# Oxygen-pressure law for self-compensated vacancies in a hafnium-oxide-type gate dielectric

## Statement and conventions

The picture is HfO₂ under a titanium gate that takes up oxygen. Removing a lattice oxygen leaves a doubly positive vacancy and two free electrons:

$$\mathrm{O_O^{\times}\;\rightleftharpoons\;V_O^{\bullet\bullet}+2e'+\tfrac12 O_2}.$$

I write $c$ for the vacancy density, $n$ for the free-electron density and $P=p/p^\circ$ for the oxygen pressure divided by a fixed reference pressure. With dimensionless $P$, the constant $K$ has the unit of a density cubed. Mass action and charge neutrality read

$$K=n^2c\,P^{1/2},\qquad n=2c.$$

Putting the second into the first gives $4c^3P^{1/2}=K$, so

$$c=\left(\frac K4\right)^{1/3}P^{-1/6},\qquad n=2c=2\left(\frac K4\right)^{1/3}P^{-1/6}.$$

I want the smallest model that yields this law from counted states, with $K$ derived instead of postulated.

## One oxygen site and one orbital

My cell has one oxygen site, either filled or vacant, and one conduction orbital with two spin states. The premises are:

- vacancies do not interact with each other and do not bind electrons;
- electrons do not repel each other, and every orbital has the same energy, which I set to zero;
- the oxide is uniform and neutral by itself, with no dopants, holes or other charges;
- oxygen and electrons are in equilibrium throughout.

Let $g$ be the free energy needed to make one vacancy at a given site, with the oxygen released as ½O₂ at $p^\circ$ and the two electrons placed at orbital energy zero. At pressure $p$ the released oxygen adds $\tfrac12 kT\ln P$. A vacancy therefore carries the weight

$$w=\kappa P^{-1/2},\qquad \kappa=e^{-g/kT}.$$

The cell exchanges electrons with many identical cells. I account for this with a factor $z=e^{\mu/kT}$ per electron, where $\mu$ is the electron chemical potential measured from the orbital. A vacancy has given up two electrons, so it gets the factor $z^{-2}$. The eight states of the cell are then:

| site | electrons | number of states | charge in units of $e$ | weight of each |
|---|---|---|---|---|
| filled | 0 | 1 | 0 | $1$ |
| filled | 1 | 2 | −1 | $z$ |
| filled | 2 | 1 | −2 | $z^2$ |
| vacant | 0 | 1 | +2 | $w/z^2$ |
| vacant | 1 | 2 | +1 | $w/z$ |
| vacant | 2 | 1 | 0 | $w$ |

Their sum factorises:

$$\Xi=\left(1+\frac{w}{z^2}\right)(1+z)^2.$$

I read off the vacant fraction $\theta$ and the filling $f$ of each spin state:

$$\frac{\theta}{1-\theta}=\frac{w}{z^2},\qquad \frac{f}{1-f}=z.$$

The unknown $z$ drops out of the product

$$\frac{\theta}{1-\theta}\left(\frac{f}{1-f}\right)^2P^{1/2}=\kappa .$$

This is mass action, written in odds instead of densities.

## Neutrality closes the problem

The mean charge of the cell is $2\theta-2f$ in units of $e$. As $z$ grows, $\theta$ falls and $f$ rises, so the charge has a single zero. It lies at $\theta=f$. Equal fractions have equal odds, hence $w/z^2=z$ and

$$z^3=w .$$

With $r=\theta/(1-\theta)$ for the vacancy odds, the solution is

$$\boxed{\,r=\kappa^{1/3}P^{-1/6},\qquad \theta=\frac{r}{1+r}\,}$$

The power $-1/6$ holds for the odds at every vacancy fraction, with no dilute approximation. The cube root has a plain origin: one vacancy and two electrons contribute three equal odds to the product.

## Comparison with the general law

Let $N$ be the density of oxygen sites. Then $c=N\theta$ and $n=2Nf=2N\theta$, so $n=2c$ holds at any filling. For small $\theta$ and $f$ the odds become the fractions themselves, and mass action turns into

$$n^2c\,P^{1/2}\to 4N^3\kappa\equiv K .$$

This fixes the constant. The general law then predicts the density

$$c_{\rm law}=\left(\frac K4\right)^{1/3}P^{-1/6}=N\kappa^{1/3}P^{-1/6}=Nr .$$

The model gives $c=Nr/(1+r)$, so

$$\frac{c}{c_{\rm law}}=\frac1{1+r}=1-\theta .$$

The relative shortfall of the model density below the power law equals the vacant fraction. The local slope follows from $d\ln\theta/d\ln r=1-\theta$:

$$\frac{d\ln c}{d\ln P}=-\frac{1-\theta}{6}.$$

Both expressions return the general law as $\theta\to0$.

## The gate as an oxygen reservoir

I now replace the gas by a gate so large that its composition stays fixed. Let $b$ be the free energy released when one oxygen atom goes from ½O₂ at $p^\circ$ into the gate. Equal oxygen chemical potentials in gate and gas require $\tfrac12kT\ln P=-b$, so the gate imposes

$$P=e^{-2b/kT}.$$

Here $P$ expresses a chemical potential; no gas of that pressure has to be present. Inserting it gives $w=e^{-(g-b)/kT}$ and

$$\theta=\frac{1}{1+e^{(g-b)/3kT}} .$$

The gate's oxygen binding enters the vacancy odds through one third of its value.

For numbers I use a model gate oxide at 900 K. The assumed parameters are $N=$ 5 × 10²² cm⁻³, $g=$ 4 eV and the four values of $b$ in the table. The results belong to this model.

| $b$ (eV) | $P$ | $\theta$ | $c$ (cm⁻³) | $c_{\rm law}$ (cm⁻³) | $c/c_{\rm law}$ |
|---|---|---|---|---|---|
| 2 | 3.99 × 10⁻²³ | 1.85 × 10⁻⁴ | 9.24 × 10¹⁸ | 9.24 × 10¹⁸ | 0.99982 |
| 2.5 | 1.00 × 10⁻²⁸ | 0.00158 | 7.91 × 10¹⁹ | 7.93 × 10¹⁹ | 0.99842 |
| 3 | 2.52 × 10⁻³⁴ | 0.0134 | 6.71 × 10²⁰ | 6.80 × 10²⁰ | 0.98659 |
| 3.5 | 6.33 × 10⁻⁴⁰ | 0.104 | 5.22 × 10²¹ | 5.83 × 10²¹ | 0.89557 |

The local slope is −0.1666 in the first row and −0.1493 in the last.

I can also turn the formula round and ask which gate produces a chosen vacant fraction:

$$b=g+3kT\ln\frac{\theta}{1-\theta}.$$

For $\theta=$ 0.001 this gives $b=$ 2.39 eV.

## What self-compensation does

Suppose instead that something outside the cell holds $z$ fixed, so that the electron density cannot follow the vacancies. Then $r=\kappa z^{-2}P^{-1/2}$, and the exponent is $-1/2$. Raising $b$ by $\Delta b$ multiplies the vacancy odds by

$$e^{\Delta b/kT}\ \text{(fixed electrons)},\qquad e^{\Delta b/3kT}\ \text{(self-compensated)}.$$

Between the first two table rows these factors are 631 and 8.58. The electrons released by each new vacancy raise $z$ and so make the next vacancy more costly. This feedback takes the cube root of the response.

## Must neutrality hold cell by cell?

I imposed neutrality on the mean charge, and I need to check that this is legitimate. Take $M$ cells that are strictly neutral as a group. With $v$ vacancies there are $2v$ electrons in $2M$ spin states, so the weight is

$$W_v=\binom{M}{v}\binom{2M}{2v}w^v .$$

For $M=1$ the two allowed states have weights $1$ and $w$. The odds are $r=w=\kappa P^{-1/2}$, so an isolated neutral cell gives the exponent $-1/2$. Its two electrons have nowhere else to go.

For large $M$ I compare neighbouring weights:

$$\frac{W_{v+1}}{W_v}=w\,\frac{M-v}{v+1}\;\frac{(2M-2v)(2M-2v-1)}{(2v+2)(2v+1)} .$$

At fixed $\theta=v/M$ and $M\to\infty$ this tends to $w\,[(1-\theta)/\theta]^3$. The most probable fraction is where the ratio equals one, which gives $r^3=w$ again. The logarithm of the ratio falls with $v$ at the rate $3/[M\theta(1-\theta)]$, so the spread of $v$ grows as $\sqrt M$ and the spread of $v/M$ shrinks as $1/\sqrt M$. The mean fraction therefore tends to the most probable one, and mean neutrality gives the right large-system result.

For the last table row, the direct sums over $v$ give these mean vacant fractions:

| cells sharing electrons | mean vacant fraction |
|---|---|
| 1 | 0.00158 |
| 10 | 0.0909 |
| 100 | 0.103 |
| $M\to\infty$ | 0.104 |

The order of limits matters. At fixed $M$ and $w\to0$, a single vacancy dominates the vacant states, and

$$\theta\to\binom{2M}{2}w=M(2M-1)\,w\propto P^{-1/2}.$$

For two cells this is $6w$. The exponent $-1/6$ thus belongs to $M\to\infty$ taken first, where many vacancies share one pool of electrons.

The plot below shows the mean vacant fraction against the gate's oxygen binding $b$ for one cell, for 10 cells sharing electrons and for $M\to\infty$, with $T=$ 900 K and $g=$ 4 eV held fixed. At strong binding the curve for 10 cells lies close to the large-system result. Towards weaker binding it falls away and becomes parallel to the steeper curve of the single cell, which is the change of exponent from $-1/6$ to $-1/2$.

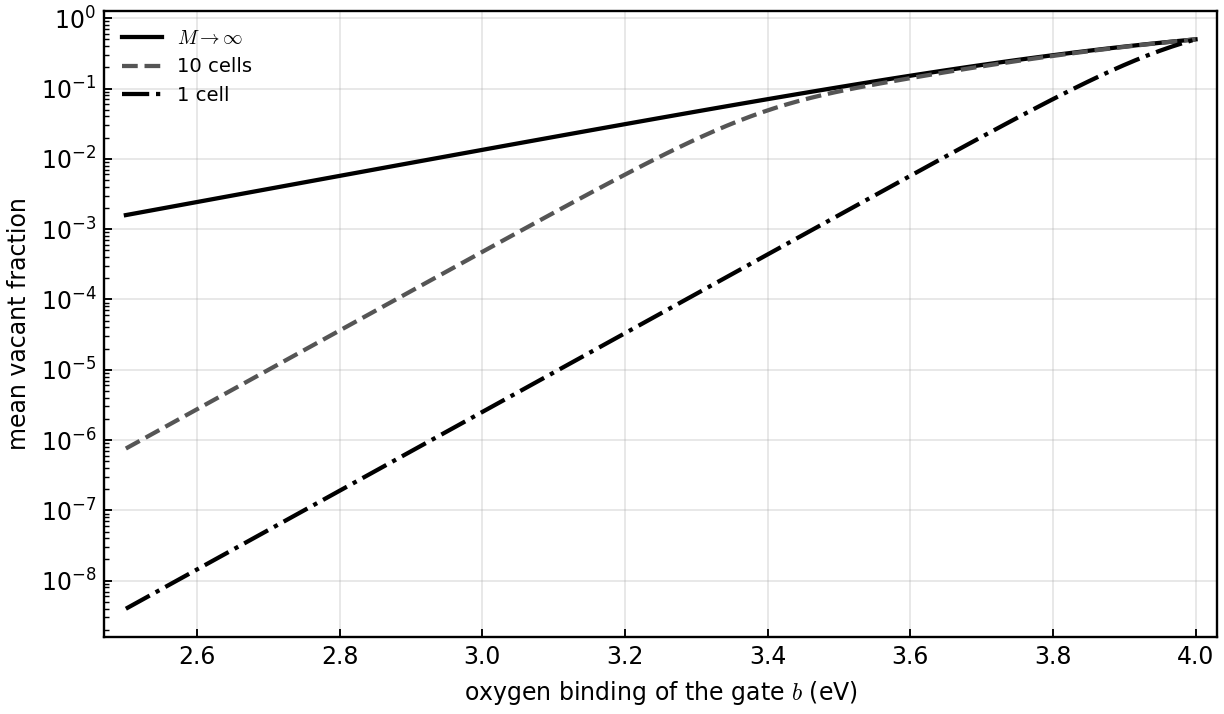

## Does the single orbital matter?

Let each oxygen site come with $\nu$ spin states instead of two. Neutrality becomes $\nu f=2\theta$, and the odds equation reads

$$\frac{\theta}{1-\theta}\left(\frac{2\theta}{\nu-2\theta}\right)^2=w .$$

For small $\theta$ it reduces to $4\theta^3/\nu^2=w$. The constant is now $K=\nu^2N^3\kappa$, and $c=(K/4)^{1/3}P^{-1/6}$ comes back unchanged. With an assumed $\nu=$ 20 and the first gate of the table, solving the full equation gives $c/c_{\rm law}=$ 0.99966.

Two spin states per oxygen site make the two fractions equal, and that equality extends the power law for the odds to all fillings. The dilute density law needs no such choice. It follows from three premises: independent doubly positive vacancies, free electrons as their sole compensation, and equilibrium with one oxygen reservoir.